\section*{Why does grain growth put an attached film in tension, and is there a limit?}

An aluminium film sits on a thick, rigid substrate. Its grains are columns running through the full thickness, and their in-plane width is 40 nm. I anneal the film and cool it back to room temperature, and the width is then 200 nm. I understand that a grain boundary takes up a little more room than perfect crystal, so that removing boundaries should make the film want to shrink.

How large is the resulting stress? Boundaries run in both in-plane directions, so do I need a factor of two? And does the stress keep rising without limit as the grains grow?

\section*{Answer}

There is no factor of two, and there is a limit. Let $\delta$ be the excess width of a boundary, $d_0$ and $d$ the initial and final grain widths, and $M$ the biaxial modulus of the film. With tension counted positive and the film initially free of stress,
\begin{equation}
\sigma = M\delta\left(\frac{1}{d_0}-\frac{1}{d}\right) < \frac{M\delta}{d_0}\qquad (d_0<d<\infty).
\end{equation}

The modulus is defined by $\sigma=M\varepsilon$, where the crystal carries the same elastic strain $\varepsilon$ in every in-plane direction and the top surface is free of traction. Both states are compared at room temperature. The substrate then has the same size in both, so the area of the attached film is fixed and thermal expansion adds no net strain.

Here are two derivations, one by counting lengths and one from free energy.

\subsection*{Derivation 1: counting lengths}

Take square columns of width $d_0$, with boundaries normal to $x$ and to $y$. Draw a line of length $L$ along $x$. It crosses $L/d_0$ boundaries normal to $x$, and each contributes an extra length $\delta$. The boundaries normal to $y$ open along $y$ and add nothing to this line. That is why no factor of two appears.

Let $L_c$ be the length that the lattice planes along the line would occupy in a stress-free crystal without boundaries. The film starts unstressed, so
\begin{equation}
L=L_c+\frac{L}{d_0}\,\delta
\quad\Rightarrow\quad
L_c=L\left(1-\frac{\delta}{d_0}\right).
\end{equation}

After growth the columns have width $d$. The substrate holds $L$ fixed, and the number of lattice planes along the line is unchanged. The crystal must therefore stretch by a strain $\varepsilon$ to fill the length that the lost boundaries gave up:
\begin{equation}
L=L_c(1+\varepsilon)+\frac{L}{d}\,\delta .
\end{equation}
Inserting $L_c$ and solving for the strain gives
\begin{equation}
\varepsilon=\frac{\delta\,(1/d_0-1/d)}{1-\delta/d_0}.
\end{equation}

To leading order in $\delta/d_0$ the denominator is 1. A line along $y$ gives the same strain, so the strain is equibiaxial and
\begin{equation}
\sigma=M\varepsilon=M\delta\left(\frac{1}{d_0}-\frac{1}{d}\right).
\end{equation}
Since $d>d_0$, the bracket is positive and the stress is tensile.

\subsection*{Derivation 2: free energy of the loaded film}

This route uses no line count. Take a piece of film whose atoms would fill a volume $V_0$ as stress-free crystal without boundaries. Let $E$ be its total in-plane strain measured from that crystal, including the room taken by boundaries. Let $\psi$ be its Helmholtz energy divided by $V_0$.

At fixed temperature and with a fixed boundary network, an equibiaxial stress $\sigma$ does work in two directions, so $d\psi=2\sigma\,dE$. Define $g=\psi-2\sigma E$. Then
\begin{equation}
dg=-2E\,d\sigma
\quad\Rightarrow\quad
E=-\frac12\left(\frac{\partial g}{\partial\sigma}\right)_{\ell},
\end{equation}
where $\ell$ is the boundary area per unit volume.

Two parts of $g$ depend on the stress.

\textbf{Crystal.} Its strain is $\sigma/M$, so its part of $g$ is
\begin{equation}
g_c=-\int_0^{\sigma}\frac{2s}{M}\,ds=-\frac{\sigma^2}{M},
\end{equation}
apart from a constant.

\textbf{Boundaries.} The columns stand upright, so each boundary normal lies in the film plane and the normal traction on every boundary is $\sigma$. If a boundary has width $w$ in excess of perfect crystal, the traction does work $\sigma\,dw$ per unit area. The boundary energy that belongs in $g$, called $\phi$, is the Helmholtz excess minus $\sigma w$, and it obeys $d\phi=-w\,d\sigma$. With $w=\delta$ independent of stress,
\begin{equation}
\phi=\phi_0-\delta\sigma .
\end{equation}

Adding the parts gives, again apart from a constant,
\begin{equation}
g=-\frac{\sigma^2}{M}+\ell\,(\phi_0-\delta\sigma),
\qquad
E=\frac{\sigma}{M}+\frac{\ell\delta}{2}.
\end{equation}

Now express $\ell$ through the grain width. For columns, $\ell$ is the boundary length per unit film area. Each cell owns half its perimeter $P$, because two cells share every edge. A square or regular hexagon with distance $d$ between opposite sides has area $Pd/4$, hence
\begin{equation}
\ell=\frac{P/2}{Pd/4}=\frac{2}{d},
\qquad
E=\frac{\sigma}{M}+\frac{\delta}{d}.
\end{equation}
Here $\ell$ is taken per unit film volume instead of per $V_0$, which leaves the leading order in $\delta/d$ unchanged.

Both families of boundaries are contained in $\ell$, and the factor $1/2$ from the two working directions cancels the 2 in $2/d$.

Grain growth itself is irreversible, but $E$ is a function of the state, so this relation holds before and after. The substrate keeps $E$ fixed:
\begin{equation}
\frac{\delta}{d_0}=\frac{\sigma}{M}+\frac{\delta}{d}
\quad\Rightarrow\quad
\sigma=M\delta\left(\frac{1}{d_0}-\frac{1}{d}\right).
\end{equation}
The constant $\phi_0$ has dropped out. In this model the stress is set by the excess width of the boundaries, whatever their energy at zero stress.

\subsection*{The limit, and numbers for your film}

Dividing the stress by its bound gives
\begin{equation}
\frac{\sigma}{M\delta/d_0}=1-\frac{d_0}{d}.
\end{equation}
Doubling the grain width produces half of the bound. All later growth together can add no more than the other half, because the film has a finite stock of boundary width to lose.

For $M$, assume that every column has a $\langle111\rangle$ direction along the film normal. Let $\varepsilon_n$ be the strain along that normal and write $B=C_{11}+2C_{12}$. Cubic elasticity gives the normal and in-plane stresses
\begin{equation}
\begin{aligned}
\sigma_n&=\frac{B(2\varepsilon+\varepsilon_n)+4C_{44}(\varepsilon_n-\varepsilon)}{3},\\
\sigma&=\frac{B(2\varepsilon+\varepsilon_n)-2C_{44}(\varepsilon_n-\varepsilon)}{3}.
\end{aligned}
\end{equation}
Setting $\sigma_n=0$ gives $\varepsilon-\varepsilon_n=3B\varepsilon/(B+4C_{44})$. Subtracting the two stresses gives $\sigma=2C_{44}(\varepsilon-\varepsilon_n)$, so
\begin{equation}
M=\frac{6C_{44}(C_{11}+2C_{12})}{C_{11}+2C_{12}+4C_{44}} .
\end{equation}

The compiled room-temperature values for aluminium listed by Blaschke are $C_{11}=$ 106.75 GPa, $C_{12}=$ 60.41 GPa and $C_{44}=$ 28.34 GPa. They give $M=$ 114 GPa. With an assumed excess width $\delta=$ 0.02 nm, the model yields:
\begin{itemize}
\item elastic strain: 0.0400 per cent;
\item stress after growth from 40 nm to 200 nm: 45.4 MPa, tensile;
\item upper bound for the same starting width: 56.8 MPa.
\end{itemize}
Keeping the denominator in the first derivation would raise the strain by 0.050 per cent of its value. The stress is proportional to $\delta$, so another excess width rescales the stress and the bound alike.

The stress after growth is compared here with its upper bound as the final grain width $d$ varies, with $d_0=$ 40 nm, $\delta=$ 0.02 nm and $M=$ 114 GPa held fixed. The curve rises steeply at first and then flattens out below the bound. At your final width of 200 nm it has already reached 80 per cent of the bound.

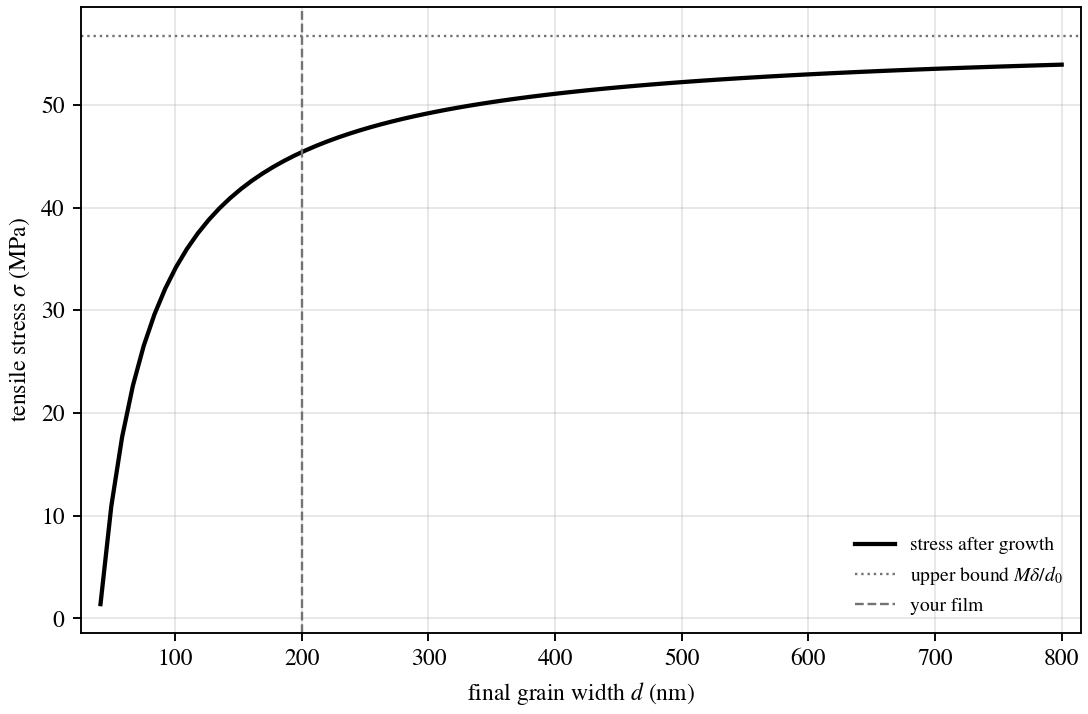

\textbf{Check how your grain size was defined.} Suppose you measured the mean intercept $\lambda$ along random lines through a network with randomly oriented boundaries. The mean of $|\cos\theta|$ over all directions is $2/\pi$, so a line has $2\ell/\pi=1/\lambda$ crossings per unit length. Then $\ell=\pi/(2\lambda)$, and the second derivation gives
\begin{equation}
\sigma=\frac{\pi}{4}\,M\delta\left(\frac{1}{\lambda_0}-\frac{1}{\lambda}\right).
\end{equation}

\subsection*{What each route assumes}

\textbf{Both routes} take a film that stays attached without slip, does not flow plastically, and exchanges no atoms between its surface and its boundaries. The crystal is linearly elastic with a uniform equibiaxial strain. All boundaries stand upright and have the same $\delta$, which does not depend on stress. The result is the leading order in $\delta/d_0$.

\textbf{The length count} also assumes square columns before and after growth. It needs no statement about temperature-dependent free energies or boundary energies: the strain follows from geometry, and elasticity enters at the last step.

\textbf{The free-energy route} does not need square columns. It needs a boundary network that expands the film equally along $x$ and $y$, and its area per volume $\ell$. In exchange it assumes that the boundary energy responds to load through the normal traction alone, and that the energies of the top surface and the substrate interface do not depend on $\sigma$.